## Appendix: How positron escape from negative acceptors responds to changed conditions

**Question.** A model semi-insulating semiconductor at 300 K contains 10¹⁷ cm⁻³ singly negative acceptors, which bind positrons. The assumed positron effective mass is $m=$ 1 $m_e$, and the assumed relative permittivity is $\varepsilon=$ 10. How does the ratio of escape rate $\delta$ to trapping rate $\kappa$ respond if, one at a time,

1. the temperature falls to 250 K,
2. half of the acceptors become neutral, neutral acceptors being assumed not to trap,
3. the capture coefficient, initially an assumed 10⁻⁸ cm³ s⁻¹, triples,
4. the effective mass is multiplied by 1.2?

**Detailed balance.** Let $\kappa=CN$, with capture coefficient $C$ and density $N$ of charged acceptors. Both rates refer to direct exchange between free states and the bound ground level. Free positrons are thermalised in an isotropic parabolic band, and at most one positron is present at a time, so the traps it meets are empty. Per unit volume and spin, the free states contribute

$$n_Q=\int\frac{4\pi p^2\,dp}{(2\pi\hbar)^3}\,e^{-p^2/2mk_BT}=\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The ground levels, at energy $-E_b$ relative to the band edge, contribute $Ne^{E_b/k_BT}$. The positron's spin factor 2 cancels, and the acceptor's own degeneracy is taken as unchanged by binding. In equilibrium without annihilation the two flows are equal, $\kappa n_Q=\delta Ne^{E_b/k_BT}$, hence

$$R\equiv\frac{\delta}{\kappa}=\frac{1}{N}\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}e^{-E_b/k_BT}.$$

For a fixed point charge in a uniform dielectric,

$$E_b=\frac{me^4}{2(4\pi\varepsilon_0\varepsilon)^2\hbar^2}.$$

This gives $E_b=$ 136 meV and an initial ratio $R_0=$ 0.650.

**Prediction by reasoning.**

1. Cooling reduces both $n_Q$ and the Boltzmann factor, so $R$ falls. At fixed $m$ and $\varepsilon$ the logarithmic slope is $d\ln R/d\ln T=3/2+E_b/k_BT$, initially 6.76.
2. Halving $N$ halves $\kappa$ but leaves the escape rate of a bound positron unchanged. $R$ doubles.
3. Tripling $C$ triples both rates. $R$ stays the same.
4. A larger mass raises $n_Q$ but also deepens the level, since $E_b\propto m$. The slope is $d\ln R/d\ln m=3/2-E_b/k_BT$, initially −3.76. It is negative and decreases further as $m$ grows, so $R$ falls.

Holding each initial slope constant gives the power-law estimates below.

**Calculation.** The full formula gives:

| Change | Estimated $R/R_0$ | Calculated $R/R_0$ | New $R$ |
|---|---|---|---|
| Cooling | 0.291 | 0.266 | 0.173 |
| Half the acceptors neutral | 2 | 2 | 1.30 |
| Capture coefficient tripled | 1 | 1 | 0.650 |
| Larger mass | 0.504 | 0.459 | 0.298 |

For cooling and for the larger mass, the calculated fall exceeds the estimate because the slope grows in magnitude along the way. Neutralising half of the acceptors carries $R$ through 1: escape, initially slower than trapping, becomes faster.

The full formula is compared with the constant-slope estimate for a growing effective mass, with the temperature held at 300 K, the relative permittivity at 10 and the density of charged acceptors at 10¹⁷ cm⁻³. The two curves start together with the same slope, then the calculated ratio drops increasingly below the estimate in relative terms. When the mass is multiplied by 1.5, $R/R_0$ is 0.132 by the full formula and 0.217 by the estimate.

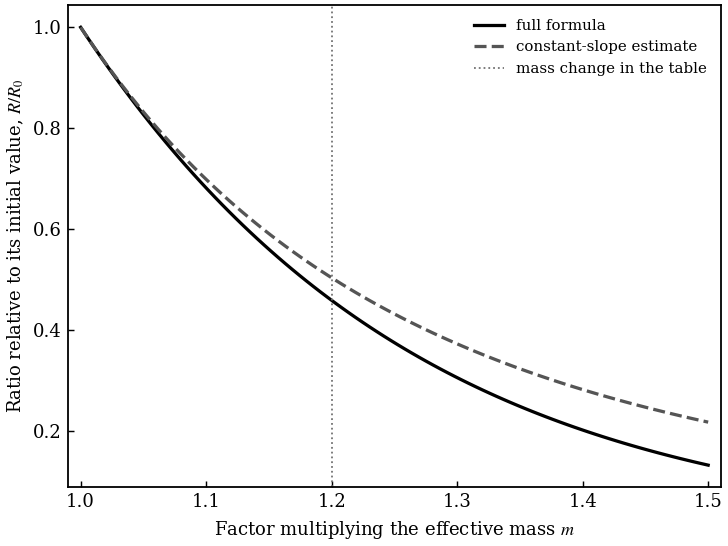

The mass response changes sign at $E_b=\tfrac32k_BT$. With the original mass and permittivity held fixed, this occurs at 1050 K; above that temperature a small increase in mass raises $R$.